# The macroscopic loading law for a well-mixed etcher

## Premises

**Student:** Why should a second wafer slow the etching of the first? Both sit in the same plasma, and neither changes the surface chemistry of the other.

**Lecturer:** Both draw on the same supply of radicals. Each wafer removes radicals from the gas, so the shared density falls, and an etch rate proportional to that density falls with it. This dependence of the rate on the total exposed area in the chamber is called macroscopic loading. We shall derive it from six premises.

1. One neutral radical species does all the etching. Its number density $n$ is uniform over a fixed volume $V$, which is what "well mixed" means.
2. The discharge produces $G$ radicals per unit time in the whole volume. The source $G$ depends neither on $n$ nor on the load.
3. Without wafers, radicals are lost at the rate $Vn/\tau$, with a constant lifetime $\tau$. Loading wafers leaves this loss unchanged, so the holder that they cover is taken to be inert.
4. The radicals have mass $m$ and a Maxwellian velocity distribution at a fixed gas temperature $T$.
5. The film is flat and has a total exposed area $A$. A radical that strikes it is consumed in etching with a constant probability $s\ll1$, and otherwise returns to the gas.
6. The film contains $\rho$ atoms per unit volume, and removing one of them consumes $\nu$ radicals. The products leave without redepositing or releasing radicals.

The etch rate $R$ is the thickness removed per unit time, counted as positive.

**Student:** The second premise bothers me. More wafers put more product into the plasma. Why should the source stay the same?

**Lecturer:** That is a condition of the result, and we do not derive it. We compare different loads at the same $G$, $\tau$, $T$ and $s$, so that the area acts through one channel, the consumption of radicals by the film.

**Student:** And how can one lifetime stand for the pump, the walls and the gas reactions together?

**Lecturer:** Losses proportional to $n$ add. A pump of volumetric speed $S$ removes $Sn$ radicals per unit time. A wall of area $A_w$ that consumes $\kappa_w n$ radicals per unit area and time removes $\kappa_w A_w n$. A gas reaction with a partner of fixed density, occurring at frequency $k_g$ per radical, removes $k_gVn$. Setting the sum equal to $Vn/\tau$ gives

$$\frac{1}{\tau}=\frac{S}{V}+\frac{\kappa_wA_w}{V}+k_g .$$

Thus $\tau$ equals the pumping time $V/S$ when the other two terms vanish, and is shorter when they are present.

## From the radical density to the etch rate

**Student:** For the film I would multiply the density by the mean speed to get the arriving flux. What is wrong with that?

**Lecturer:** It counts every radical as flying straight at the surface. Let $u$ be the velocity component along the normal, positive toward the film. By premise 4 its normalised distribution is

$$f(u)=\sqrt{\frac{m}{2\pi k_BT}}\;\exp\left(-\frac{mu^2}{2k_BT}\right),$$

where $k_B$ is Boltzmann's constant. A radical with $u>0$ arrives within a time $dt$ if it starts within a distance $u\,dt$ of the surface. The number arriving per unit area and time is therefore

$$\Gamma=n\int_0^\infty u f(u)\,du=n\sqrt{\frac{k_BT}{2\pi m}},$$

where we used $\int_0^\infty u\,e^{-au^2}du=1/(2a)$ with $a=m/(2k_BT)$. The mean thermal speed $v$ is the average of the speed $c$ over the Maxwell distribution in three dimensions. With $\int_0^\infty c^3e^{-ac^2}dc=1/(2a^2)$ it is

$$v=\left(\frac{a}{\pi}\right)^{3/2}\int_0^\infty 4\pi c^3e^{-ac^2}\,dc=\sqrt{\frac{8k_BT}{\pi m}} .$$

Dividing the first result by the second gives

$$\Gamma=\frac{nv}{4}. \tag{1}$$

A fraction $s$ of this flux is consumed. The consumption per unit area and time is then $\kappa n$, with

$$\kappa=\frac{sv}{4}. \tag{2}$$

The coefficient $\kappa$ has the dimension of a velocity.

**Student:** But a surface that consumes radicals sends fewer back than it receives. The distribution next to it cannot be a full Maxwellian, and you have just used one.

**Lecturer:** That is where $s\ll1$ enters. To see the size of the effect, describe the gas at the surface by two half-Maxwellians at temperature $T$, one incoming and one outgoing. Let the incoming half contain $n_{\rm in}$ radicals per unit volume. It is half of a full Maxwellian of density $2n_{\rm in}$, so by (1) it carries the flux $n_{\rm in}v/2$. The outgoing half carries $1-s$ times that flux with the same distribution of speeds, so its density is $(1-s)n_{\rm in}$. The total density is $n=(2-s)n_{\rm in}$, and the consumed flux is

$$s\,\frac{n_{\rm in}v}{2}=\frac{snv}{4}\,\frac{1}{1-s/2}.$$

In this description the coefficient exceeds (2) by the fraction $s/(2-s)$, which tends to zero with $s$. Equation (2) is the leading order in $s$, and we keep that order.

**Student:** So far you have counted radicals. How does that become a thickness?

**Lecturer:** Through premise 6. In a time $dt$ a unit area consumes $\kappa n\,dt$ radicals and so loses $\kappa n\,dt/\nu$ atoms. A layer of thickness $R\,dt$ contains $\rho R\,dt$ atoms per unit area. Equating the two counts gives

$$R=\frac{\kappa n}{\nu\rho}. \tag{3}$$

The rate is first order in the radical density. Keep the convention in mind: $s$ is the probability that an incident radical is consumed, so the number of film atoms removed per incident radical is $s/\nu$.

## The radical balance

**Student:** Equation (3) contains no area. Where does the loading come in?

**Lecturer:** Through $n$. The chamber holds $Vn$ radicals. That number rises through the source and falls through the losses of premise 3 and through the consumption on the film. By premise 1 every part of the film sees the same density, so the film consumes $\kappa An$ radicals per unit time. Hence

$$V\frac{dn}{dt}=G-\frac{Vn}{\tau}-\kappa An. \tag{4}$$

Define the loading number $\Phi$ as the ratio of the last term to the one before it:

$$\Phi=\frac{\kappa A\tau}{V}=\frac{sv}{4}\,\frac{A\tau}{V}. \tag{5}$$

It is dimensionless, and $n$ has cancelled from it because both losses are first order. Dividing (4) by $V$ now gives

$$\frac{dn}{dt}=\frac{G}{V}-\frac{n}{\tau_A},\qquad \tau_A=\frac{\tau}{1+\Phi}.$$

The wafers shorten the radical lifetime from $\tau$ to $\tau_A$. Setting the derivative to zero gives the steady density

$$n_A=\frac{G\tau_A}{V}=\frac{n_0}{1+\Phi},\qquad n_0=\frac{G\tau}{V}, \tag{6}$$

where $n_0$ is the steady density of the empty chamber.

**Student:** I object to setting the derivative to zero. The film is being eaten away, so the system is not steady.

**Lecturer:** The balance contains the area of the film and not its thickness. A uniform blanket film thins at constant area until it clears, so the coefficients of (4) are constant during the etch. The difference $n-n_A$ then obeys $d(n-n_A)/dt=-(n-n_A)/\tau_A$. For an initial density $n_i$,

$$n(t)=n_A+(n_i-n_A)\,e^{-t/\tau_A}. \tag{7}$$

Every initial density relaxes to $n_A$, with a time constant no longer than $\tau$.

We can also bound the effect of the start. Switch the source on at $t=0$ with $n_i=0$, and write $R(A)$ for the steady rate, which is (3) evaluated at $n_A$. Integrating the instantaneous rate gives the etched depth

$$R(A)\int_0^t\left(1-e^{-t'/\tau_A}\right)dt'=R(A)\left[t-\tau_A\left(1-e^{-t/\tau_A}\right)\right].$$

The etch lags behind the steady one by less than $\tau_A$. A film of thickness $w$ therefore clears at a time between $w/R(A)$ and $w/R(A)+\tau_A$. The steady description applies when $w/R(A)\gg\tau_A$.

## The loading law

**Lecturer:** Insert the steady density (6) into the rate (3):

$$R(A)=\frac{R(0)}{1+\Phi},\qquad R(0)=\frac{\kappa G\tau}{\nu\rho V}. \tag{8}$$

With (5) this is the macroscopic loading law, valid in the steady state under premises 1 to 6:

$$\boxed{\;\frac{R(0)}{R(A)}=1+\frac{sv}{4}\,\frac{A\tau}{V}\;} \tag{9}$$

**Student:** What can $R(0)$ mean? With no exposed area there is nothing to etch.

**Lecturer:** It is the limit of $R(A)$ as $A$ tends to zero. The total consumption $\kappa An$ vanishes in that limit, while the consumption per unit area tends to $\kappa n_0$. So $R(0)$ is the rate on a test piece small enough that $\Phi\ll1$. The area that sets the scale is

$$A_{1/2}=\frac{V}{\kappa\tau}=\frac{4}{sv}\,\frac{V}{\tau}.$$

In terms of it $\Phi=A/A_{1/2}$, and at $A=A_{1/2}$ the rate is half of $R(0)$.

Now divide (9) by $R(0)$ and use (8). In the term containing the area, the factors $\kappa$, $\tau$ and $V$ cancel:

$$\frac{1}{R(A)}=\frac{\nu\rho V}{\kappa G\tau}+\frac{\nu\rho}{G}\,A. \tag{10}$$

The reciprocal of the rate is linear in the exposed area. For $N$ identical wafers of area $A_1$ each, we have $A=NA_1$, and each added wafer raises $1/R$ by the same amount $\nu\rho A_1/G$.

**Student:** That slope looks wrong. The reaction on the wafers causes the loading, yet the slope does not contain the reaction probability.

**Lecturer:** Multiply (10) by the thickness $w$ and read it as a budget of time. The second term becomes $\nu\rho Aw/G$. Its numerator is the number of radicals needed to remove the whole film, so this term is the time the source takes to make them. That number is fixed by stoichiometry, whatever $s$ may be.

The first term becomes $w/R(0)$, and it is the time the source takes to make the radicals that are lost elsewhere during the etch. To check this, note that (3) requires the time integral of $n$ to reach $\nu\rho w/\kappa$. The other losses then take $\nu\rho wV/(\kappa\tau)$ radicals, and dividing by $G$ gives $w/R(0)$. The reaction probability sits in this term, because a less reactive film needs a longer exposure to the gas.

## Consequences

**Student:** Then I can remove the loading by making the source stronger.

**Lecturer:** At fixed $\tau$, $T$ and $s$, raising $G$ multiplies $R(0)$ and $R(A)$ by the same factor, so their ratio (9) stays as it was. To see what controls the ratio, define the utilisation $\eta$ as the fraction of the produced radicals that the film consumes. From (5) and (6),

$$\eta=\frac{\kappa An_A}{G}=\frac{\Phi}{1+\Phi}=1-\frac{R(A)}{R(0)}. \tag{11}$$

The fractional loss of rate equals the fraction of the radicals put to use. A small loading effect therefore requires that most radicals be lost elsewhere. You can reduce $\Phi$ by shortening $\tau$, but by (8) you must then raise $G$ in inverse proportion to keep the same $R(0)$.

**Student:** Suppose I go the other way and make the film more reactive, say by changing the wafer temperature. Can I not recover any rate I like?

**Lecturer:** Combining (3) with (11) gives $\nu\rho AR=\eta G$. Since $\eta<1$,

$$R(A)<\frac{G}{\nu\rho A}. \tag{12}$$

The film cannot consume more radicals than the source makes, and the rate approaches this bound for $\Phi\gg1$. For small changes, take logarithmic derivatives of (8). The loading number is proportional to both $A$ and $s$, while $R(0)$ is proportional to $s$ and independent of $A$. With the other parameters fixed,

$$\frac{\partial\ln R}{\partial\ln A}=-\frac{\Phi}{1+\Phi},\qquad \frac{\partial\ln R}{\partial\ln s}=\frac{1}{1+\Phi}.$$

A heavier load makes the rate more sensitive to the area and less sensitive to the reaction probability.

**Student:** If I measure the rate at several loads, does the straight line at least give me $s$?

**Lecturer:** With $\nu$ and $\rho$ known, the slope of (10) gives $G$. The slope divided by the intercept is $1/A_{1/2}=(sv/4)(\tau/V)$, which gives the product $s\tau$ if $v$ and $V$ are known. Doubling $s$ and halving $\tau$ leaves the whole line unchanged, so the line cannot separate them. A further measurement can: by (7), the relaxation time of the density in the empty chamber is $\tau$.

**Student:** And what happens when the film clears?

**Lecturer:** Suppose the layer beneath is inert. The exposed area then drops toward zero, and by (7) the density rises from $n_A$ to $n_0$ with the time constant $\tau$. A signal proportional to the radical density rises by the factor $1+\Phi$ of the full load, which marks the end point. Any small remnant of film is then etched at a rate approaching $R(0)$, faster than the main etch by the same factor.

## A test of the mixing premise

**Student:** I still distrust the first premise. Radicals diffuse to the wafer down a density gradient, and you have assumed that there is no gradient.

**Lecturer:** We can solve a geometry that keeps the gradient. Let the film cover the floor $z=0$ of a slab of height $h=V/A$, with an inert ceiling at $z=h$. Take the density to be uniform laterally, spread the source and the loss $n/\tau$ evenly through the volume, and use Fick's law with a constant diffusion coefficient $D$. The steady balance is

$$D\frac{d^2n}{dz^2}+\frac{G}{V}-\frac{n}{\tau}=0 .$$

No flux crosses the ceiling, so $dn/dz=0$ at $z=h$. At the floor the downward diffusive flux equals the consumption, so $D\,dn/dz=\kappa n$ at $z=0$.

Introduce the diffusion length $L=\sqrt{D\tau}$ and the ratio $x=h/L$. The constant $n_0$ is a particular solution, and the homogeneous solution with zero slope at the ceiling is a hyperbolic cosine. Thus

$$n(z)=n_0\left[1-C\cosh\frac{h-z}{L}\right].$$

The condition at the floor reads $(D/L)\,C\sinh x=\kappa(1-C\cosh x)$. Here $\Phi=\kappa\tau/h$, so $\kappa L/D=\Phi x$, and

$$C=\frac{\Phi x}{\sinh x+\Phi x\cosh x}.$$

By (3) the rate follows the density at the floor, which is $n_0(1-C\cosh x)$. Substituting $C$ gives

$$\frac{R(0)}{R_{\rm slab}}=1+\Phi\,x\coth x, \tag{13}$$

where $R(0)$ is still the rate at the undepleted density $n_0$. Since $x\coth x=1+x^2/3+O(x^4)$, this reduces to (9) as $x^2=h^2/(D\tau)$ tends to zero.

**Student:** That recovers the rate. Does the density itself become uniform?

**Lecturer:** Divide its value at the ceiling by its value at the floor, and use $(\cosh x-1)/\sinh x=\tanh(x/2)$:

$$\frac{n(z=h)}{n(z=0)}=1+\Phi x\tanh\frac{x}{2}\le 1+\frac{\kappa h}{2D}. \tag{14}$$

The inequality follows from $\tanh y\le y$ for $y\ge0$. In the slab, then, the conditions $h^2/(D\tau)\ll1$ and $\kappa h/D\ll1$ together secure the loading law and the uniform density. As $D$ grows, the gradient tends to zero while its product with $D$, the flux, stays finite. The well-mixed etcher is that limit.

## Blanket polysilicon in an SF₆ plasma

**Student:** How large is the effect for a batch of polysilicon wafers?

**Lecturer:** Take a model of that process in which the radical is atomic fluorine, of mass 19 amu. The chamber volume is 6000 cm³ and the gas temperature is 300 K. We load up to four wafers of diameter 200 mm, each carrying a blanket film 500 nm thick on one face.

The remaining inputs are assumed, round parameters, so the results belong to the model and are not measured properties of polysilicon or of an SF₆ discharge. We assume that silicon leaves as SiF₄, so that $\nu$ = 4, and that the film has $\rho$ = 5.0 × 10²² atoms per cm³. We also assume $s$ = 0.002, $\tau$ = 0.2 s and a source of $G$ = 5.0 × 10¹⁹ fluorine atoms per second.

The mean speed is $v$ = 578 m/s, and (2) gives $\kappa$ = 0.289 m/s. The empty chamber holds $n_0$ = 1.67 × 10¹⁵ atoms per cm³, for which $R(0)$ = 2.41 nm/s. The rate is halved at $A_{1/2}$ = 1038 cm², while one wafer exposes 314 cm². Equations (5), (8) and (11) give the following values.

| Wafers | $A$ (cm²) | $\Phi$ | $R$ (nm/s) | $1/R$ (s/nm) | $\eta$ |
|---|---|---|---|---|---|
| small test piece | 0 | 0 | 2.41 | 0.415 | 0 |
| 1 | 314 | 0.303 | 1.85 | 0.541 | 0.232 |
| 2 | 628 | 0.605 | 1.50 | 0.666 | 0.377 |
| 3 | 942 | 0.908 | 1.26 | 0.792 | 0.476 |
| 4 | 1257 | 1.21 | 1.09 | 0.918 | 0.548 |

Each wafer adds $\nu\rho A_1/G$ = 0.126 s/nm to $1/R$, as (10) requires. With four wafers the film consumes more than half of the fluorine produced, and the rate lies below the supply bound (12) of 1.99 nm/s.

The exposed area $A$ is varied in the figure, which shows the rate (8) on logarithmic axes at fixed $s$ = 0.002, $\tau$ = 0.2 s and $G$ = 5.0 × 10¹⁹ atoms per second. The rate stays near $R(0)$ at small areas and approaches the supply bound (12), which falls as $1/A$, at large ones. The two limits cross at $A_{1/2}$ = 1038 cm², and the loads of one to four wafers lie in the transition between them.

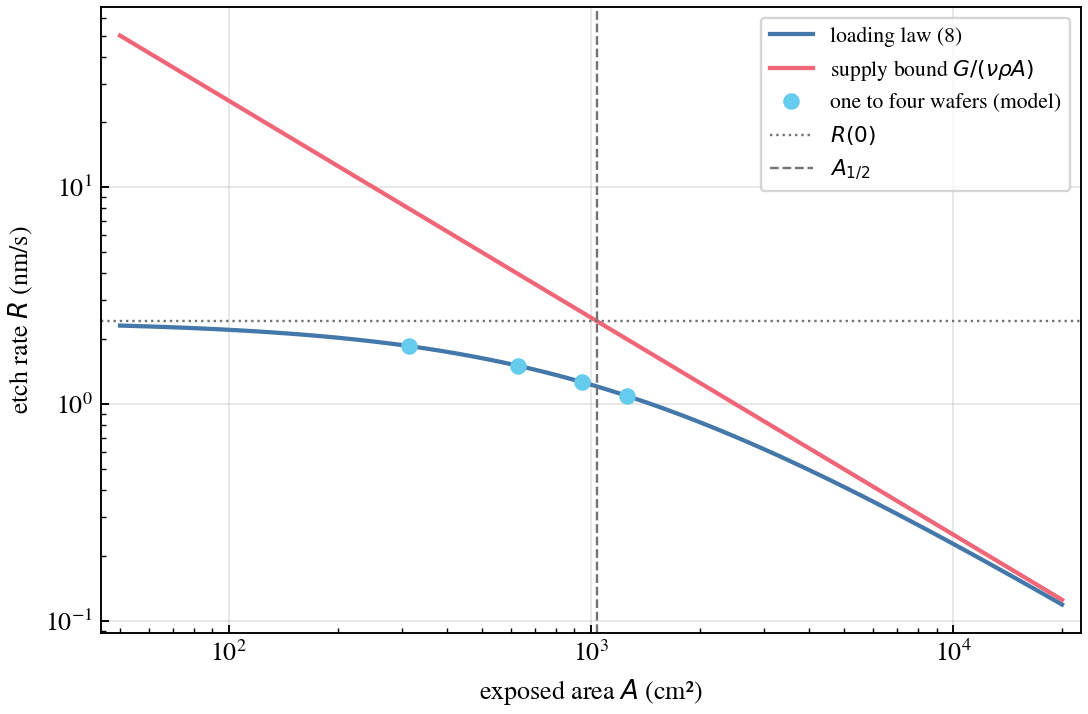

**Student:** Do these numbers respect the conditions you derived?

**Lecturer:** The two half-Maxwellians change $\kappa$ by 0.10 %. With four wafers the density relaxes in $\tau_A$ = 0.090 s, against an etch time of 459 s. For the mixing, take the slab with the same volume and the area of four wafers, whose height is 4.77 cm, and assume $D$ = 0.1 m²/s. Then $x$ = 0.338. By (14) the density at the ceiling exceeds that at the floor by 6.8 %, and by (13) the rate is 2.0 % below the well-mixed value.

**Student:** So what goes wrong if I time the etch on one wafer and then load four?

**Lecturer:** At the steady well-mixed rates, one wafer clears in 270 s and four wafers need 459 s. If you stop the full batch of $N$ = 4 wafers at the one-wafer time, each wafer keeps a thickness $w\,[1-R(NA_1)/R(A_1)]$, which is 205 nm of the original 500 nm.